# How do four transport coefficients give the Seebeck mass of a degenerate film?

**Question.** I am considering an n-type Cd$_2$SnO$_4$ film as a contact layer for a thin-film transistor, and I want the effective mass of its electrons at the Fermi level. The Seebeck coefficient contains this mass, but also the energy dependence of the scattering time, which I don't know. In a classically strong magnetic field the scattering is said to drop out. Why does it, which mass is left, and how can conductivity, Hall, Seebeck and Nernst coefficients taken in weak fields replace the strong field? I would like to see every step for a band that need not be parabolic, and then one worked example.

---

**Answer.** The remaining mass is the density-of-states mass at the Fermi level, $m_d(E_F)$. The strong-field Seebeck coefficient follows from weak-field data as $S_\infty=S_0-N_0/\mu$, where $S_0$ is the zero-field Seebeck coefficient, $N_0$ the weak-field Nernst coefficient and $\mu$ the Hall mobility. The derivation treats both magnetic effects at once by writing vectors in the film plane as complex numbers.

## Premises and conventions

1. The electrons occupy one isotropic conduction band $E(k)$, with spin degeneracy two and $E$ rising with $k$. Energies are counted from the band edge. The film is thick enough to be treated as three-dimensional.
2. Collisions are described by a relaxation time $\tau(E)$ that does not depend on the magnetic field. The phonons stay in local equilibrium, so there is no phonon drag.
3. The electron gas is degenerate, $k_BT\ll E_F$, and $\tau$ and the band parameters vary smoothly over a few $k_BT$ around $E_F$. Leading order in $k_BT/E_F$ is kept.
4. The field $B$ points along $z$, normal to the film, and Landau quantisation is left out. "Strong field" means $\mu B\to\infty$ within this classical description.
5. The elementary charge $e$ is positive and the electron carries $-e$. The temperature gradient lies along $x$, with $\partial_yT=0$, and no current flows while thermal voltages are read.

With $\boldsymbol{\mathcal E}$ the electrochemical field defined below, the coefficients are

$$S=\frac{\mathcal E_x}{\partial_xT},\qquad N=\frac{\mathcal E_y}{B\,\partial_xT},\qquad R_H=\frac{\mathcal E_y}{BJ_x}.$$

The first two are taken at $\mathbf J=0$, the third at $\nabla T=0$ and $J_y=0$.

## Which mass is meant

The velocity is $v=\hbar^{-1}dE/dk$. Define

$$m_d(E)=\frac{\hbar k}{v}=\frac{\hbar^2k}{dE/dk}.$$

The number of states per volume below $E$ is $n(E)=k^3/(3\pi^2)$, so the density of states is

$$g(E)=\frac{dn}{dE}=\frac{k^2}{\pi^2}\frac{dk}{dE}=\frac{m_d\,k}{\pi^2\hbar^2}.$$

This has the form of the parabolic expression, with $m_d$ in place of a constant mass. Hence $m_d$ is the density-of-states mass. In an isotropic band it is also the ratio of momentum to velocity.

The curvature mass $m_c=\hbar^2/(d^2E/dk^2)$ is a different quantity. To compare the two, introduce the logarithmic slope

$$\lambda'=\frac{d\ln m_d}{d\ln k^2}.$$

Differentiating $dE/dk=\hbar^2k/m_d$ gives $d^2E/dk^2=(\hbar^2/m_d)(1-2\lambda')$, so

$$m_c=\frac{m_d}{1-2\lambda'}.$$

In a parabolic band $\lambda'=0$ and the two masses coincide.

The scattering exponent is defined in the same way:

$$r=\frac{d\ln\tau}{d\ln k^2}.$$

In a parabolic band $k^2\propto E$, so $r$ is the usual exponent in $\tau\propto E^r$. In a nonparabolic band the definition through $k^2$ is the one that fits the formulas below.

## Step 1: solve the Boltzmann equation

Write $f=f_0+f_1$, where $f_0$ is the Fermi function with local temperature $T$ and chemical potential $\zeta$. To first order in the driving forces, the steady state obeys

$$\mathbf v\cdot\nabla f_0-\frac e\hbar\mathbf E_{\rm el}\cdot\nabla_kf_0-\frac e\hbar(\mathbf v\times\mathbf B)\cdot\nabla_kf_1=-\frac{f_1}{\tau}.$$

The magnetic force does not act on $f_0$, because $\nabla_kf_0$ is parallel to $\mathbf v$. The first two terms combine to

$$\left(-\frac{\partial f_0}{\partial E}\right)\mathbf v\cdot\mathbf P,\qquad \mathbf P=e\boldsymbol{\mathcal E}+\frac{E-\zeta}{T}\nabla T,\qquad \boldsymbol{\mathcal E}=\mathbf E_{\rm el}+\frac{\nabla\zeta}{e}.$$

Try $f_1=(-\partial f_0/\partial E)\,\mathbf v\cdot\mathbf C(E)$ with $\mathbf v=\hbar\mathbf k/m_d(E)$. Gradients of functions of energy are parallel to $\mathbf v$ and vanish in the product with $\mathbf v\times\mathbf B$. What remains is

$$\frac e\hbar(\mathbf v\times\mathbf B)\cdot\nabla_kf_1=\left(-\frac{\partial f_0}{\partial E}\right)\frac e{m_d}\,\mathbf v\cdot(\mathbf B\times\mathbf C).$$

The equation must hold for every direction of $\mathbf v$. With the mobility $\mu(E)=e\tau/m_d$ this requires

$$\mathbf C=-\tau\mathbf P+\mu\,\mathbf B\times\mathbf C.$$

Now represent an in-plane vector by $C=C_x+iC_y$. Since $\mathbf B\times\mathbf C=B(-C_y,C_x)$, the cross product becomes multiplication by $iB$, and

$$C=-\frac{\tau P}{1-i\mu B}.$$

## Step 2: obtain the current

The current density is $\mathbf J=-e\int\mathbf v f_1\,d^3k/(4\pi^3)$. Averaging $\mathbf v(\mathbf v\cdot\mathbf C)$ over directions gives $v^2\mathbf C/3$. The density of states then enters through

$$\frac{g v^2}{3}=\frac{k^2v}{3\pi^2\hbar}=\frac{k^3}{3\pi^2m_d}=\frac{n(E)}{m_d(E)}.$$

Therefore

$$J=\int dE\left(-\frac{\partial f_0}{\partial E}\right)\sigma_c(E)\left[\mathcal E+\frac{E-\zeta}{eT}\nabla T\right],\qquad \sigma_c(E)=\frac{n(E)\,e\,\mu(E)}{1-i\mu(E)B}.$$

Here $J$, $\mathcal E$ and $\nabla T$ are complex numbers representing in-plane vectors.

## Step 3: take the degenerate limit

The factor $-\partial f_0/\partial E$ is even about $\zeta$, has unit area, and has second moment

$$\int\left(-\frac{\partial f_0}{\partial E}\right)(E-\zeta)^2dE=\frac{\pi^2}{3}(k_BT)^2.$$

Expand $\sigma_c$ about $\zeta$. The field term picks out $\sigma_c(\zeta)$. The thermal term has an additional factor $E-\zeta$, so it picks out the derivative. At leading order $\zeta=E_F$, and

$$J=\sigma_c\,\mathcal E+\frac{\pi^2k_B^2T}{3e}\frac{d\sigma_c}{dE}\,\nabla T .$$

Setting $\nabla T=0$ gives $\mathcal E=J(1-i\mu B)/(ne\mu)$, whose real and imaginary parts yield

$$R_H=-\frac1{ne},\qquad \sigma=ne\mu,\qquad \mu=|R_H|\sigma .$$

Setting $J=0$ instead, with $\nabla T$ along $x$, gives the complex thermopower

$$S+iNB=-\frac{\pi^2k_B^2T}{3e}\,\frac{d\ln\sigma_c}{dE}\bigg|_{E_F}.$$

## Step 4: separate carriers from scattering

Taking the logarithm of $\sigma_c$ separates its factors:

$$\frac{d\ln\sigma_c}{dE}=\frac{d\ln n}{dE}+\frac{d\ln\mu}{dE}+\frac{iB\,d\mu/dE}{1-i\mu B}
=\frac{d\ln n}{dE}+\frac{1}{1-i\mu B}\frac{d\ln\mu}{dE}.$$

The magnetic field acts on the mobility term and leaves the carrier term alone. To express both derivatives by the mass, use

$$\frac{d\ln k^2}{dE}=\frac2k\frac{dk}{dE}=\frac{2m_d}{\hbar^2k^2}.$$

Because $n\propto(k^2)^{3/2}$ and $\mu\propto\tau/m_d$, the logarithmic slopes of $n$ and $\mu$ with respect to $k^2$ are $3/2$ and $r-\lambda'$. With $k_F^2=(3\pi^2n)^{2/3}$ the result is

$$S+iNB=-\frac{\pi^2k_B^2T}{3e}\,\frac{2m_d(E_F)}{\hbar^2(3\pi^2n)^{2/3}}\left[\frac32+\frac{r-\lambda'}{1-i\mu B}\right].$$

Since $1/(1-i\mu B)=(1+i\mu B)/(1+\mu^2B^2)$, all the wanted limits can be read off.

**Zero field:**

$$S_0=-\frac{\pi^2k_B^2T}{3e}\,\frac{2m_d(E_F)}{\hbar^2(3\pi^2n)^{2/3}}\left(r+\frac32-\lambda'\right).$$

**Weak-field Nernst coefficient:**

$$N_0=-\frac{\pi^2k_B^2T}{3e}\,\frac{2m_d(E_F)}{\hbar^2(3\pi^2n)^{2/3}}\,\mu\,(r-\lambda').$$

**Classically strong field:**

$$S_\infty=-\frac{\pi^2k_B^2T\,m_d(E_F)}{e\hbar^2(3\pi^2n)^{2/3}}.$$

The last expression contains neither $r$ nor $\lambda'$. The reason is visible in $\sigma_c$: as $\mu B\to\infty$ it tends to $ine/B$, from which both $\tau$ and the mass have cancelled. The mass returns through $dn/dE=g$, and this is why it is the density-of-states mass. Equivalently,

$$S_\infty=-\frac{\pi^2k_B^2T}{3e}\frac{g(E_F)}{n},$$

which is minus the electronic entropy per carrier divided by $e$, since the entropy density of a degenerate electron gas is $\pi^2k_B^2Tg(E_F)/3$.

The plot below shows the Seebeck coefficient, divided by its strong-field limit, against $\mu B$ for four fixed values of $r-\lambda'$, with $T$, $n$ and $m_d(E_F)$ the same for all curves. In weak fields the curves are separated by the scattering term; around $\mu B=1$ they draw together, and in strong fields they merge at $S_\infty$.

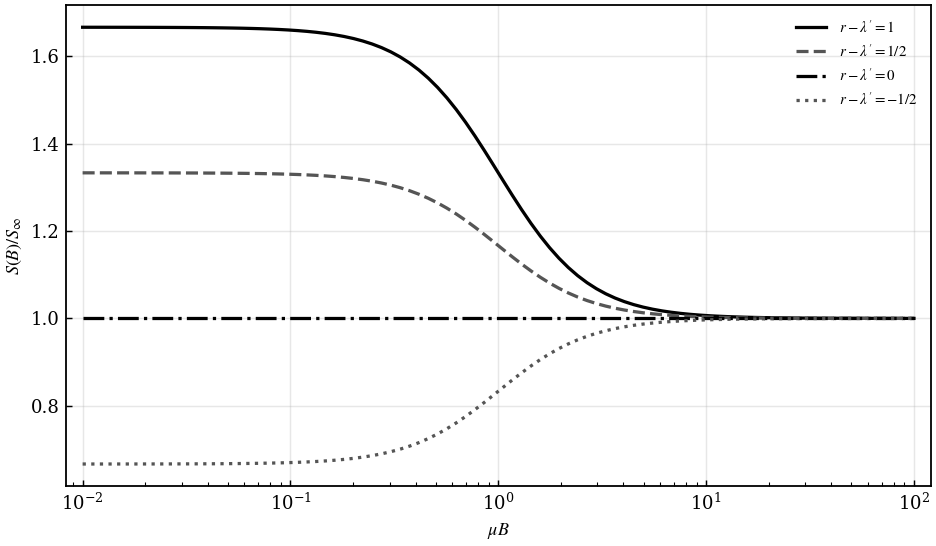

## Step 5: replace the strong field by the Nernst effect

Dividing $N_0$ by $\mu$ gives exactly the scattering part of $S_0$. Subtracting it leaves

$$\boxed{S_\infty=S_0-\frac{N_0}{\mu}}$$

and solving the strong-field formula for the mass gives the Seebeck mass

$$\boxed{m_d(E_F)=\frac{e\hbar^2(3\pi^2n)^{2/3}}{\pi^2k_B^2T}\left|S_0-\frac{N_0}{\mu}\right|}$$

The ratio of the two parts gives the remaining unknown:

$$r-\lambda'=\frac32\,\frac{N_0/\mu}{S_0-N_0/\mu}.$$

Four coefficients thus determine four quantities: $R_H$ gives $n$, $\sigma$ then gives $\mu$, and $S_0$ and $N_0$ give $m_d(E_F)$ and $r-\lambda'$. The signs matter: with the definition of $N$ used here, $N_0$ is negative when the mobility rises with energy.

If $S_0$ is put in place of $S_\infty$ in the mass formula, the outcome is an apparent mass

$$m_{\rm app}=m_d(E_F)\left[1+\frac23(r-\lambda')\right].$$

It equals $m_d(E_F)$ when $r=\lambda'$, that is, when the mobility is stationary in energy at $E_F$.

## Step 6: separate $r$ from $\lambda'$

The four coefficients contain $r$ and $\lambda'$ through their difference, so a further premise is needed to separate them. One choice is a series of films that share the same $E(k)$ and differ in $n$. Since $k_F^2\propto n^{2/3}$,

$$\lambda'=\frac32\frac{d\ln m_d(E_F)}{d\ln n}.$$

Another choice is a band model. Take the two-band k·p form with band-edge mass $m_b$ and nonparabolicity $\alpha>0$:

$$E(1+\alpha E)=\frac{\hbar^2k^2}{2m_b}.$$

Differentiation gives $m_d=m_b(1+2\alpha E)$. Squaring this and inserting the dispersion gives $m_d^2=m_b^2+2\alpha m_b\hbar^2k^2$, hence

$$\lambda'=\frac{k^2}{2m_d^2}\frac{d(m_d^2)}{dk^2}=\frac12\left[1-\left(\frac{m_b}{m_d}\right)^2\right].$$

The Fermi energy follows from $1+\alpha E=(m_d+m_b)/(2m_b)$:

$$E_F=\frac{\hbar^2k_F^2}{m_d(E_F)+m_b}.$$

## Worked example: a model contact film

Let a model film stand in for the Cd$_2$SnO$_4$ layer. It satisfies the premises above, and the following readings at 300 K are assumed for it; they are not data of the real material.

| Coefficient | Assumed reading |
|---|---|
| Hall, $R_H$ | −0.0125 cm³ C⁻¹ |
| Conductivity, $\sigma$ | 4000 S cm⁻¹ |
| Seebeck, $S_0$ | −2.1 × 10⁻⁵ V K⁻¹ |
| Nernst, $N_0$ | −3.5 × 10⁻⁸ V K⁻¹ T⁻¹ |

**Density and mobility.** The Hall coefficient gives $n$ = 4.99 × 10²⁰ cm⁻³. Multiplying its magnitude by the conductivity gives $\mu$ = 50.0 cm² V⁻¹ s⁻¹. The product $\mu B$ would reach one at 200 T, so the weak-field route avoids a very large field.

**Strong-field Seebeck coefficient.** The scattering part is $N_0/\mu$ = −7.00 × 10⁻⁶ V K⁻¹. Subtracting it from $S_0$ leaves $S_\infty$ = −1.40 × 10⁻⁵ V K⁻¹.

**Seebeck mass.** The boxed formula gives

$m_d(E_F)$ = **0.292 $m_e$**, with $r-\lambda'$ = 0.750.

Using $S_0$ without the Nernst correction would give $m_{\rm app}$ = 0.438 $m_e$, which is too large by a factor of 1.50.

**Scattering exponent.** Assume the two-band form with a band-edge mass of 0.2 $m_e$. Then $\lambda'$ = 0.266 and $r$ = 1.02. The curvature mass at the Fermi level is 0.624 $m_e$, larger than the Seebeck mass.

**Check of degeneracy.** The same model gives $E_F$ = 0.932 eV and $k_BT/E_F$ = 0.0277. With $\tau\propto k^{2r}$ and $\zeta=E_F$, numerical evaluation of the zero-field energy integrals of Step 2, without the expansion of Step 3, gives a Seebeck coefficient of −2.09 × 10⁻⁵ V K⁻¹. This agrees with the assumed $S_0$ to within one percent, so the leading-order Seebeck formula is consistent for this model film.